Dear colleague,

The peak current, the peak potential and the half-peak width of a reversible voltammetric wave all follow from one function of one scaled potential. I derive that function for an oxidation, R → O + n e⁻, and apply it to ferrocene at your disc.

1. PREMISES AND CONVENTIONS

(a) R and O move by planar, semi-infinite diffusion alone, with constant diffusion coefficients D_R and D_O. The distance from the electrode is y.
(b) At t = 0 the solution holds R at the uniform concentration C and no O.
(c) The potential is swept upward, E = E_i + vt, with v > 0. It starts far below the wave, and I take the limit in which that starting distance is infinite.
(d) The couple obeys the Nernst equation at the surface at every instant: C_O(0,t)/C_R(0,t) = exp[nF(E − E°′)/RT], where E°′ is the formal potential.
(e) The current i is the faradaic current through the area A, counted positive for oxidation. E is the potential across the interface, free of ohmic drop.

2. FROM CURRENT TO SURFACE CONCENTRATION

Let c = C_R − C. Fick's law reads ∂c/∂t = D_R ∂²c/∂y², with c = 0 at t = 0 and c → 0 far from the electrode. A Laplace transform in time (variable s, transforms marked by a tilde) turns it into s c̃ = D_R c̃″. The solution that vanishes at large y is

c̃ = B exp[−y √(s/D_R)].

The electrode consumes R at the rate i/(nFA) per unit area, so D_R ∂c/∂y = i/(nFA) at y = 0. Hence −B √(s D_R) = ĩ/(nFA), and

c̃(0) = −ĩ / [nFA √(s D_R)].

Since 1/√s is the transform of 1/√(πt), the convolution theorem gives

C_R(0,t) = C − J(t)/√D_R, where J(t) = [1/(nFA√π)] ∫₀ᵗ i(τ) dτ/√(t − τ).

For O the flux has the opposite sign and the initial concentration is zero, so

C_O(0,t) = J(t)/√D_O.

3. THE NERNST CONDITION

Write θ = exp[nF(E − E°′)/RT]. Premise (d) becomes J/√D_O = θ (C − J/√D_R). Solving for J,

J = C √D_R · q/(1 + q), with q = θ √(D_O/D_R).

Define x by q = eˣ. Taking the logarithm,

x = nF(E − E½)/RT, with E½ = E°′ + (RT/2nF) ln(D_R/D_O).

The right-hand side is now C √D_R g(x), where g(x) = 1/(1 + e⁻ˣ).

4. THE ABEL EQUATION

During the sweep x grows linearly in time at the rate a = nFv/RT. Write the current as

i = nFAC √(π D_R a) χ(x).

In the integral for J, let z be the value of x at time τ. Then dτ = dz/a and √(t − τ) = √((x − z)/a), so J = C √D_R ∫ χ(z) dz/√(x − z). With the starting point moved to −∞,

∫₋∞ˣ χ(z) dz/√(x − z) = g(x).   (Abel equation)

Every experimental parameter has dropped out.

5. SOLVING IT FOR ALL x

Suppose χ is a continuous solution that decays exponentially towards −∞. Multiply the Abel equation by 1/√(X − x) and integrate over x from −∞ to X. The double integral converges absolutely, so its order may be exchanged. The inner integral is

∫_z^X dx/√[(X − x)(x − z)] = π,

whatever z and X are. Therefore

π ∫₋∞^X χ(z) dz = ∫₀^∞ g(X − u) u^(−1/2) du.

Let f = g′ = eˣ/(1 + eˣ)² = 1/[4 cosh²(x/2)]. Because f(x) ≤ eˣ, differentiation under the integral is allowed. Renaming X as x,

π χ(x) = ∫₀^∞ f(x − u) u^(−1/2) du.

Conversely, this χ does solve the Abel equation. Inserting it on the left and exchanging the order, which is permitted because every factor is positive, produces the same inner integral π and leaves ∫₋∞ˣ f(w) dw = g(x).

The current contains √π χ, so I define P(x) = √π χ(x). Then

i = nFAC √(nFvD_R/RT) · P(x),
P(x) = (1/√π) ∫₀^∞ f(x − u) u^(−1/2) du.

6. THE POLYLOGARITHM

For x < 0, f expands as f(x) = Σ (−1)^(k+1) k e^(kx), summed over k = 1, 2, 3, … Each term needs

∫₀^∞ e^(−ku) u^(−1/2) du = √(π/k).

The sum of absolute values converges for x < 0, so term-by-term integration is justified:

P(x) = Σ (−1)^(k+1) √k e^(kx) = −Li₋₁⸝₂(−eˣ),

where Li with index −1/2 is the polylogarithm, Li_p(z) = Σ zᵏ/kᵖ.

The series diverges for x ≥ 0, but the closed form survives. The integral for P is analytic in the strip |Im x| < π, because the poles of f nearest the real axis lie at ±iπ. The principal branch of the polylogarithm is cut along z ≥ 1, which −eˣ does not reach inside that strip. Two functions analytic in the strip and equal for x < 0 are equal throughout it, so the closed form holds for all real x.

7. THERE IS ONE PEAK

First, P vanishes at both ends. Towards −∞, the bound f(x − u) ≤ e^(x − u) gives P ≤ eˣ. For large positive x, split the integral at u = x/2. Below the split f(x − u) ≤ f(x/2), so that part of the integral is at most 2√(x/2) f(x/2), which tends to zero. Above it u^(−1/2) ≤ √(2/x), and f has unit area, so that part is at most √(2/x). Since P is positive, it has a maximum.

Second, the derivative has a single zero. Differentiate under the integral, which is allowed since |f′| ≤ f, and integrate by parts using f′(x − w) = d/dw [f(x) − f(x − w)]. The boundary terms vanish at both ends, leaving

√π P′(x) = ½ ∫₀^∞ w^(−3/2) [f(x) − f(x − w)] dw.

Divide by f(x):

√π P′(x)/f(x) = ½ ∫₀^∞ w^(−3/2) [1 − f(x − w)/f(x)] dw.

The logarithm of the ratio f(x − w)/f(x) has the x-derivative tanh(x/2) − tanh((x − w)/2), which is positive for w > 0. The ratio therefore grows with x, and the right-hand side strictly decreases. So P′ changes sign once, from plus to minus. The wave rises to one peak at x_p and then falls.

8. THE THREE NUMBERS

Differentiating the series multiplies each term by k, so P′(x) = −Li₋₃⸝₂(−eˣ), again continued to all real x. Its zero and the value of P there are

x_p = 1.109,   P(x_p) = 0.4463.

On the rising side P increases from 0 to P(x_p), so it passes half its maximum once, at

x_h = −1.093,   x_p − x_h = 2.202.

Restoring the units gives the Randles–Sevcik equation and its companions for an oxidation:

i_p = 0.4463 nFAC √(nFvD_R/RT)
E_p = E½ + 1.109 RT/(nF)
|E_p − E_p/2| = 2.20 RT/(nF)

Here E_p/2 is the potential on the rising side where i = i_p/2. The peak current is proportional to C and to √v, while neither potential difference depends on v.

The scaled potential x is varied across the whole wave in the plot of P(x), which contains no other parameter to hold fixed. The vertical lines mark x_h and x_p, and the horizontal line marks half the peak height. The wave is asymmetric, with a steep rise to the peak and a much slower decay beyond it.

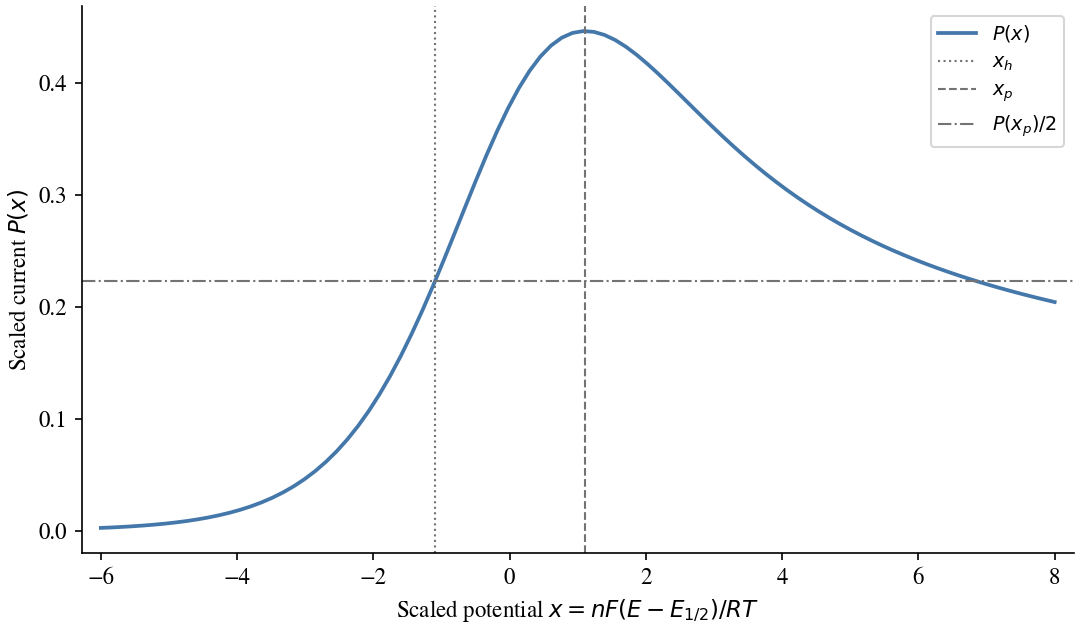

For a reduction starting from O alone, sweep downward, exchange the roles of R and O, count the reduction current positive and set x = nF(E½ − E)/RT. The Abel equation is unchanged. The peak current then contains D_O, and the peak lies at E_p = E½ − 1.109 RT/(nF).

9. FERROCENE AT YOUR DISC

Take ferrocene in acetonitrile at C = 1 mol/m³, which is 1 mM, and a glassy carbon disc of diameter d = 3 mm. I choose T = 298.15 K and v = 0.1 V/s. The model assumes that the couple meets the premises above with n = 1, and that D_R = 2.4 × 10⁻⁵ cm²/s.

The area is A = πd²/4 = 0.0707 cm². The rate at which x advances is a = nFv/RT = 3.89 s⁻¹. The model's peak current is then

i_p = 0.4463 nFAC √(a D_R) = 2.94 × 10⁻⁵ A.

The thermal voltage RT/F is 25.7 mV. The oxidation peak therefore lies 28.5 mV above E½, and the half-peak potential lies 56.6 mV below the peak.

At the peak, the surface concentration of ferrocene follows from section 3 as C_R(0) = C/(1 + e^(x_p)), which is 24.8 % of the bulk value. The current has thus passed its maximum before the surface is empty of ferrocene: from there on, the spreading of the depleted layer lowers the flux faster than the remaining fall in surface concentration can raise it.